## Premises and conventions

A metal contact of area $A$ lies at $x=0$ on an n-type GaN layer that fills $x>0$. The contact depletes the layer of electrons from $x=0$ to an edge $x=W$. The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and all densities are numbers per volume. The following premises hold.

1. Shallow donors of uniform density $N_d$ are all ionised.
2. Electron traps of uniform density $N_t$, with $0<N_t<N_d$, are acceptor-like: an empty trap is neutral, and a filled trap carries the charge $-q$. The density of filled traps is $n_t(x,t)$, with $0\le n_t\le N_t$.
3. The depletion layer contains no free electrons, and the material beyond $W$ is neutral. The edge is sharp. This neglects the transition layer, in which traps near the edge stay filled although the free electrons have left.
4. A filling pulse ends at $t=0$ and leaves every trap filled. From then on the total band bending $V>0$, which is the electrostatic potential at $W$ minus that at the contact, is held fixed. It includes the built-in part and the applied reverse bias.
5. A filled trap in the depletion layer loses its electron to the conduction band at the rate $e_n>0$, which depends on neither position nor field. Capture and all exchange with the valence band are neglected there.
6. Free electrons follow every change of potential at once. The small alternating voltage that measures the capacitance is so fast that trap occupancy stays frozen during its period.
7. The polarisation of the GaN layer is uniform. Its divergence vanishes, so it adds no volume charge.

The task is to find the capacitance $C(t)$ for any ratio $N_t/N_d$ below one.

## Band bending for an arbitrary occupancy

In the depletion layer the charge density is

$$
\rho(x,t)=q\,[N_d-n_t(x,t)] . \tag{1}
$$

It is positive because $n_t\le N_t<N_d$. The field $E$, counted positive along $+x$, vanishes in the neutral material. Integrating Gauss's law $\partial E/\partial x=\rho/\varepsilon$ from $x$ to $W$ gives

$$
E(x)=-\frac{1}{\varepsilon}\int_x^{W}\rho(x')\,dx' .
$$

The band bending is the integral of $-E$ over the layer:

$$
V=\frac1\varepsilon\int_0^W dx\int_x^W dx'\,\rho(x') .
$$

The double integral covers the triangle $0<x<x'<W$. If $x$ is integrated first, it runs from $0$ to $x'$ and supplies a factor $x'$. Hence

$$
V=\frac{1}{\varepsilon}\int_0^{W}x\,\rho(x,t)\,dx
=\frac{q}{\varepsilon}\int_0^{W(t)}x\,[N_d-n_t(x,t)]\,dx . \tag{2}
$$

A charge therefore counts in proportion to its distance from the contact.

## The edge moves towards the contact

The occupancy at a point depends on how long that point has been depleted. The direction of the edge's motion is therefore needed before $n_t$ can be inserted in (2).

Inside the depletion layer, premise 5 gives

$$
\frac{\partial n_t}{\partial t}=-e_n n_t . \tag{3}
$$

Since $V$ is fixed, the time derivative of the integral in (2) is zero. Its upper limit moves and its integrand changes, so Leibniz's rule yields

$$
W\frac{dW}{dt}\,[N_d-n_t(W,t)]+e_n\int_0^W x\,n_t(x,t)\,dx=0 ,
$$

where $n_t(W,t)$ is the value on the side towards which the edge moves. Solving for the motion of the edge gives

$$
\frac{dW}{dt}=-\frac{e_n\displaystyle\int_0^W x\,n_t\,dx}{W\,[N_d-n_t(W,t)]}\le 0 . \tag{4}
$$

The sign follows because the integral is not negative and the bracket is positive on either side of the edge. Emission removes negative charge from the layer, and a narrower layer then supports the same band bending.

Because $W$ never grows after the pulse, a point with $x<W(t)$ also satisfied $x<W(t')$ at every earlier time $t'$ between $0$ and $t$. It has been depleted since the pulse ended. Equation (3), with $n_t=N_t$ at $t=0$, therefore gives the same occupancy at all such points:

$$
n_t(x,t)=N_t\,e^{-e_nt},\qquad 0<x<W(t) . \tag{5}
$$

Points that the edge has passed belong to the neutral material. Traps there may capture electrons again, but this does not alter (2), whose integral ends at $W(t)$.

With (5) the charge density in the layer is uniform, and (2) becomes

$$
V=\frac{qW^2}{2\varepsilon}\left(N_d-N_te^{-e_nt}\right),
\qquad
W^2(t)=\frac{2\varepsilon V}{q\left(N_d-N_te^{-e_nt}\right)} . \tag{6}
$$

## The capacitance measures the edge position

Let the alternating voltage change the band bending by a small $\delta V$ and move the edge by $\delta W$. Trap occupancy is frozen, so the charge changes solely in the thin strip between the old and the new edge. Let $\rho_e$ be the fixed charge density in that strip. To first order, the charge of the layer and the band bending change by

$$
\delta Q=A\rho_e\,\delta W,\qquad
\delta V=\frac{W\rho_e}{\varepsilon}\,\delta W ,
$$

where the second relation follows from (2). Their ratio is

$$
C=\frac{\delta Q}{\delta V}=\frac{\varepsilon A}{W} . \tag{7}
$$

The density $\rho_e$ has cancelled. This matters because the trap occupancy can differ on the two sides of the edge: an outward displacement exposes the charge just outside, and an inward one neutralises the charge just inside. Both give (7).

## The squared capacitance

Squaring (7) and inserting (6) gives the result:

$$
\boxed{\,C^2(t)=\frac{q\varepsilon A^2}{2V}\left(N_d-N_te^{-e_nt}\right)\,} \tag{8}
$$

No expansion in $N_t/N_d$ was made. Under the stated premises, the squared capacitance is a constant minus a single exponential for every $N_t<N_d$.

Two abbreviations simplify what follows:

$$
C_\infty^2=\frac{q\varepsilon A^2N_d}{2V},\qquad r=\frac{N_t}{N_d} .
$$

Here $C_\infty$ is the limit of $C$ at long times. Equation (8) then reads

$$
C_\infty^2-C^2(t)=r\,C_\infty^2\,e^{-e_nt}, \tag{9}
$$

and its derivative gives a linear rate equation for the square:

$$
\frac{d(C^2)}{dt}=e_n\left(C_\infty^2-C^2\right). \tag{10}
$$

## The capacitance itself is not exponential

If $C$ approached its limit as a single exponential, the ratio of $dC/dt$ to $C_\infty-C$ would be constant. Writing $d(C^2)/dt=2C\,dC/dt$ in (10) and factorising the right-hand side gives

$$
e_{\rm app}(t)\equiv\frac{dC/dt}{C_\infty-C}
=\frac{e_n}{2}\left(1+\frac{C_\infty}{C(t)}\right). \tag{11}
$$

The capacitance rises with time, so this apparent rate falls with time. It starts at

$$
e_{\rm app}(0)=\frac{e_n}{2}\left(1+\frac{1}{\sqrt{1-r}}\right)
$$

and tends to $e_n$ at long times. The relative transient of $C$ is thus faster at first than the emission that causes it. As $r\to0$ the initial value also tends to $e_n$, and the exponential law for $C$ is recovered in that limit.

The apparent rate starts further above the emission rate the larger the ratio $N_t/N_d$ is, and every curve then falls towards $e_n$. The figure shows $e_{\rm app}/e_n$ from (11) against the scaled time $e_nt$, with $N_t/N_d$ held fixed along each curve.

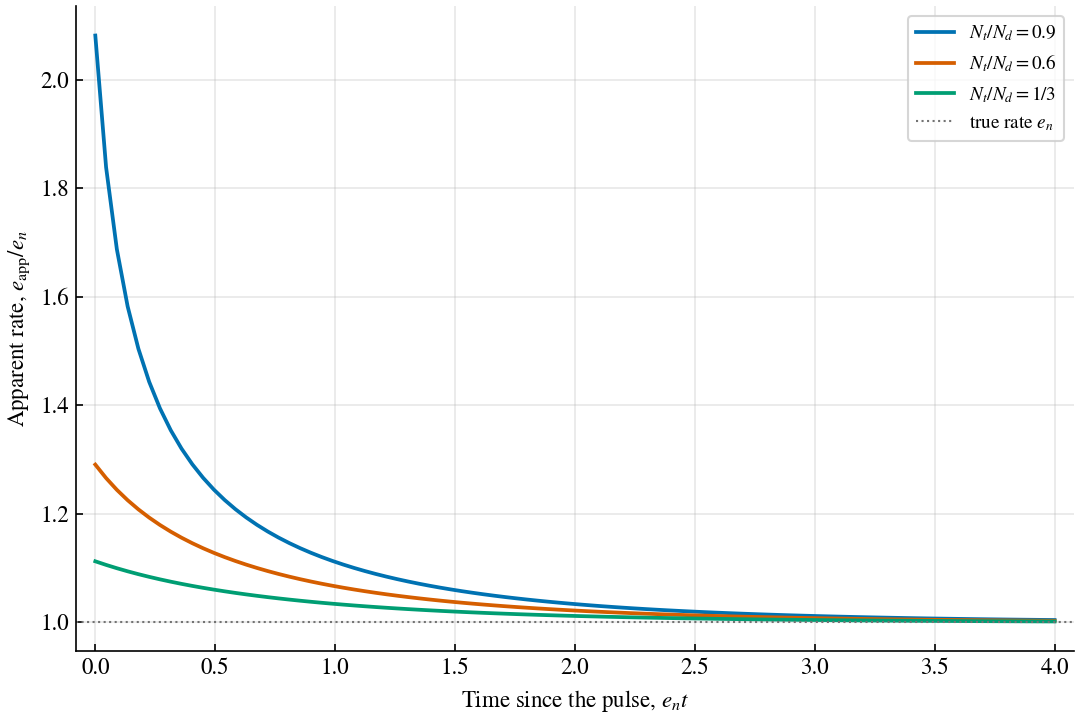

The binomial series of the square root shows the same result as a spectrum of rates. Since $C=C_\infty\sqrt{1-re^{-e_nt}}$ and $r<1$,

$$
C_\infty-C(t)=C_\infty\sum_{k=1}^{\infty}
\frac{1}{4^k(2k-1)}\binom{2k}{k}\,r^k e^{-ke_nt} . \tag{12}
$$

The first three numerical coefficients are $1/2$, $1/8$ and $1/16$. The terms with rates $2e_n$, $3e_n$ and so on arise from the square root. They do not indicate further trap levels.

## Emission rate and trap density from the square

**Rate from three samples.** Let $C_0$, $C_1$ and $C_2$ be the capacitances at $t=0$, $\tau$ and $2\tau$. By (8), the successive differences of $C^2$ are in the ratio

$$
\frac{C_1^2-C_0^2}{C_2^2-C_1^2}
=\frac{1-e^{-e_n\tau}}{e^{-e_n\tau}-e^{-2e_n\tau}}
=e^{e_n\tau} . \tag{13}
$$

Its logarithm divided by $\tau$ is $e_n$, and the baseline $C_\infty$ is not needed. Factorising each difference of squares in (13) gives the corresponding ratio for $C$:

$$
\frac{C_1-C_0}{C_2-C_1}
=e^{e_n\tau}\,\frac{C_2+C_1}{C_1+C_0} . \tag{14}
$$

The last fraction exceeds one because $C_2>C_0$. Treating $C$ as exponential therefore overestimates the rate by $\tau^{-1}\ln[(C_2+C_1)/(C_1+C_0)]$.

**Trap density.** At $t=0$, equation (9) gives

$$
N_t=N_d\left(1-\frac{C_0^2}{C_\infty^2}\right). \tag{15}
$$

With the relative step $\delta=1-C_0/C_\infty$ this is $N_t=N_d(2\delta-\delta^2)$. The linear estimate $2N_d\delta$ therefore exceeds $N_t$ by $N_d\delta^2$.

**Rate window.** In a temperature scan, a signal can be formed from the difference between two fixed times $t_1<t_2$, both positive. Let $e_n$ vary with temperature while $N_d$, $N_t$, $\varepsilon$ and $V$ stay constant. The signal $C^2(t_2)-C^2(t_1)$ is proportional to $e^{-e_nt_1}-e^{-e_nt_2}$. Setting its derivative with respect to $e_n$ to zero gives $t_1e^{-e_nt_1}=t_2e^{-e_nt_2}$, so the maximum lies at

$$
e_n=\frac{\ln(t_2/t_1)}{t_2-t_1} . \tag{16}
$$

The trap density does not enter. For the signal $C(t_2)-C(t_1)$, the derivative of each term carries an additional factor $1/(2C)$, and the condition becomes

$$
e_n=\frac{1}{t_2-t_1}\ln\!\left[\frac{t_2\,C(t_1)}{t_1\,C(t_2)}\right]. \tag{17}
$$

Here both capacitances depend on $e_n$. Since $C(t_1)<C(t_2)$, the maximum lies at a smaller emission rate than (16) states. If $e_n$ rises with temperature, the peak of the $C$ signal lies at a lower temperature than that of the $C^2$ signal.

## Illustration: n-GaN with slight iron contamination

Consider a model diode at 300 K with a donor density $N_d$ of 3 × 10¹⁶ cm⁻³ and iron-related traps of density $N_t$ equal to 10¹⁶ cm⁻³, which the model treats as acceptor-like. The contact area is 0.1 mm² and the total band bending is 6 V. The field lies along the $c$ axis, for which the compiled static dielectric constant is 10.4 (Ioffe Institute). The emission rate is assumed to be 50 s⁻¹, and the sampling interval $\tau$ is 10 ms.

Equations (6), (7) and (8) give the following values.

| Time (ms) | $W$ (nm) | $C$ (pF) | $C^2$ (pF²) |
|---|---:|---:|---:|
| 0 | 587 | 15.68 | 245.89 |
| 10 | 537 | 17.15 | 294.27 |
| 20 | 512 | 17.99 | 323.61 |
| $\infty$ | 479 | 19.21 | 368.84 |

The three finite-time values of $C^2$, used in (13), return 50 s⁻¹, which is the assumed rate. The same procedure applied to $C$ returns 56.8 s⁻¹, an overestimate of 13.6 %. By (11), the apparent rate at the start of the transient is 55.6 s⁻¹.

For the trap density, (15) returns 1.00 × 10¹⁶ cm⁻³, whereas the linear estimate gives 1.10 × 10¹⁶ cm⁻³.

A rate window with $t_1=\tau$ and $t_2=2\tau$ has its $C^2$ maximum at 69.3 s⁻¹. Solving (17) for the same trap and donor densities places the $C$ maximum at 64.5 s⁻¹. In this model the square of the capacitance thus yields the emission rate, the trap density and the window rate without a correction for the ratio $N_t/N_d$ of 0.333.